Dear colleague,

In your pyrogenic gas, oxygen and water both feed the silicon surface. If the two fluxes are independent, the oxidation time follows from one closed formula, which I derive below as the solution of a worked problem.

## Problem

A flat, bare silicon wafer is oxidised at 950 °C and a total pressure of 1 atm. After combustion the gas contains 10 mole percent water, and the rest is oxygen. This composition stays fixed during the run.

The oxide thickness is $x$, with $x=0$ at $t=0$. The index $d$ stands for O₂ and $w$ for H₂O. Each oxidant alone would grow oxide according to $x^2+A_i x=B_i t$. I use a model system with these assumed parameters at the furnace temperature, where $B_i^0$ is the value of $B_i$ at a partial pressure $p^0$ of 1 atm:

| Oxidant | $A_i$ (assumed) | $B_i^0$ (assumed) |
|---|---|---|
| O₂ | 200 nm | 2 nm²/s |
| H₂O | 400 nm | 70 nm²/s |

Find:

1. the time needed to grow 100 nm of oxide;
2. the share of that oxide which water has grown;
3. the oxide thickness after 10000 s.

## Solution

### The flux of each oxidant

The premises are these. Each species dissolves at the outer surface with a concentration $C_i^*$ proportional to its partial pressure. It diffuses through the oxide in a quasi-steady state with diffusivity $D_i$, and it reacts at the silicon interface at first order with rate constant $k_i$. Neither species affects the other's $C_i^*$, $D_i$ or $k_i$.

With $C_i$ the concentration at the interface, the diffusive flux equals the reaction flux:

$$F_i=\frac{D_i(C_i^*-C_i)}{x}=k_iC_i .$$

Eliminating $C_i$ gives

$$F_i=\frac{D_iC_i^*}{x+D_i/k_i}.$$

Let $N_i$ be the number of oxidant molecules built into a unit volume of oxide. One SiO₂ unit takes one O₂ or two H₂O, so $N_w=2N_d$. The growth rate due to species $i$ is then

$$\frac{F_i}{N_i}=\frac{B_i}{2x+A_i},\qquad A_i=\frac{2D_i}{k_i},\qquad B_i=\frac{2D_iC_i^*}{N_i}.$$

Thus $B_i$ is proportional to the partial pressure, while $A_i$ does not depend on it.

### Adding the fluxes

Both species thicken the same film, so their rates add:

$$\frac{dx}{dt}=\frac{B_d}{2x+A_d}+\frac{B_w}{2x+A_w}.$$

Over a common denominator this becomes

$$\frac{dx}{dt}=\frac{S\,(2x+A_2)}{(2x+A_d)(2x+A_w)},$$

with

$$S=B_d+B_w,\qquad A_2=\frac{B_dA_w+B_wA_d}{S}.$$

Note the crossed products in $A_2$: each $B$ multiplies the $A$ of the other species.

### Integrating

Separate the variables and divide the polynomials. The two differences that enter are

$$A_d-A_2=\frac{B_d(A_d-A_w)}{S},\qquad A_w-A_2=-\frac{B_w(A_d-A_w)}{S}.$$

Their product is the remainder of the division, so

$$S\,\frac{dt}{dx}=2x+A_1-\frac{B_dB_w(A_d-A_w)^2}{S^2\,(2x+A_2)},$$

where

$$A_1=A_d+A_w-A_2=\frac{B_dA_d+B_wA_w}{S}.$$

Integration from $x=0$ at $t=0$ gives the growth law:

$$\boxed{S\,t=x^2+A_1x-K\ln\!\left(1+\frac{2x}{A_2}\right)},\qquad K=\frac{B_dB_w(A_d-A_w)^2}{2S^2}.$$

Each term on the right is an area, as is $S\,t$. Two limits check the result. For $B_w=0$ it returns $x^2+A_dx=B_dt$. At $x=0$ its slope gives the initial rate $B_d/A_d+B_w/A_w$, the sum of the two separate initial rates.

### Coefficients for your gas

Write $y$ for the mole fraction of water and $P$ for the total pressure. The partial pressures are $yP$ for water and $(1-y)P$ for oxygen, hence

$$B_w=B_w^0\,\frac{yP}{p^0},\qquad B_d=B_d^0\,\frac{(1-y)P}{p^0}.$$

The numbers are:

- $B_d$ = 1.80 nm²/s and $B_w$ = 7 nm²/s
- $S$ = 8.80 nm²/s
- $A_1$ = 359.1 nm and $A_2$ = 240.9 nm
- $K$ = 3254 nm²

### 1. Time for the target thickness

At $x$ = 100 nm the three terms are:

- $x^2$ = 1.000 × 10⁴ nm²
- $A_1x$ = 3.591 × 10⁴ nm²
- $K\ln(1+2x/A_2)$ = 1967 nm²

The first two minus the third make $S\,t$ = 4.394 × 10⁴ nm². Division by $S$ in nm²/s leaves seconds:

**$t$ = 4993 s.**

If you dropped the logarithm, you would overstate this time by 4.5 percent. For comparison, oxygen at the same partial pressure but without water would need $(x^2+A_dx)/B_d$ = 1.667 × 10⁴ s, which is 3.34 times as long.

### 2. Share grown by water

Let $x_w$ be the thickness contributed by water. Dividing its rate by the total rate gives

$$\frac{dx_w}{dx}=\frac{B_w}{S}\,\frac{2x+A_d}{2x+A_2}=\frac{B_w}{S}\left[1+\frac{A_d-A_2}{2x+A_2}\right].$$

Insert the difference $A_d-A_2$ found above and integrate from zero:

$$x_w=\frac{B_w}{S}\left[x+\frac{B_d(A_d-A_w)}{2S}\ln\!\left(1+\frac{2x}{A_2}\right)\right].$$

At 100 nm this yields $x_w$ = 69.7 nm. **Water has grown 69.7 percent of the oxide**, although it makes up 10 percent of the gas.

The share changes as the film thickens, because the ratio of the water rate to the oxygen rate is

$$\frac{B_w}{B_d}\,\frac{2x+A_d}{2x+A_w}.$$

With $A_w>A_d$, as in this model, the ratio rises with $x$.

### 3. Thickness after a fixed time

Now $t$ is known and $x$ is sought. Since $dx/dt$ is positive, $t$ increases with $x$, and the growth law has a single positive root. Two trial thicknesses enclose it:

- $x$ = 100 nm requires 4993 s, which is too short;
- $x$ = 200 nm requires 1.234 × 10⁴ s, which is too long.

The right-hand side of the growth law must equal $S\,t$ = 8.800 × 10⁴ nm². Repeated halving of the interval leads to

**$x$ = 171.3 nm after 10000 s.**

The plot below shows the oxide thickness against time for your gas at 950 °C and 1 atm with 10 mole percent water, and for each oxidant alone at the same partial pressure. The mixture gives the thickest oxide throughout, but less than the two separate thicknesses added together: after 10000 s, water alone would give 132 nm and oxygen alone 67.3 nm. The marked thickness and time meet the curve of the mixture at the answers to parts 1 and 3.

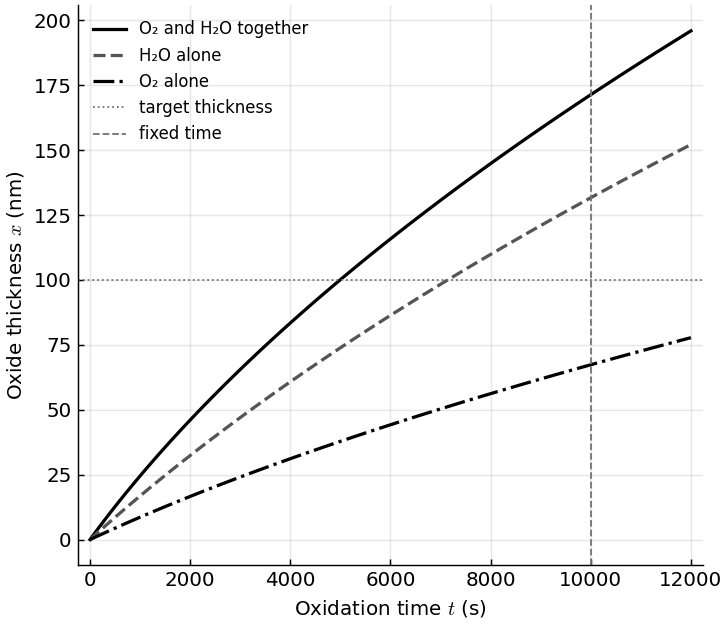

These three answers belong to the model with the assumed $A_i$ and $B_i^0$. To apply them to your furnace, replace those four parameters with values fitted to your own runs in each oxidant alone at the same temperature; the formulas stay as they are under the stated premises.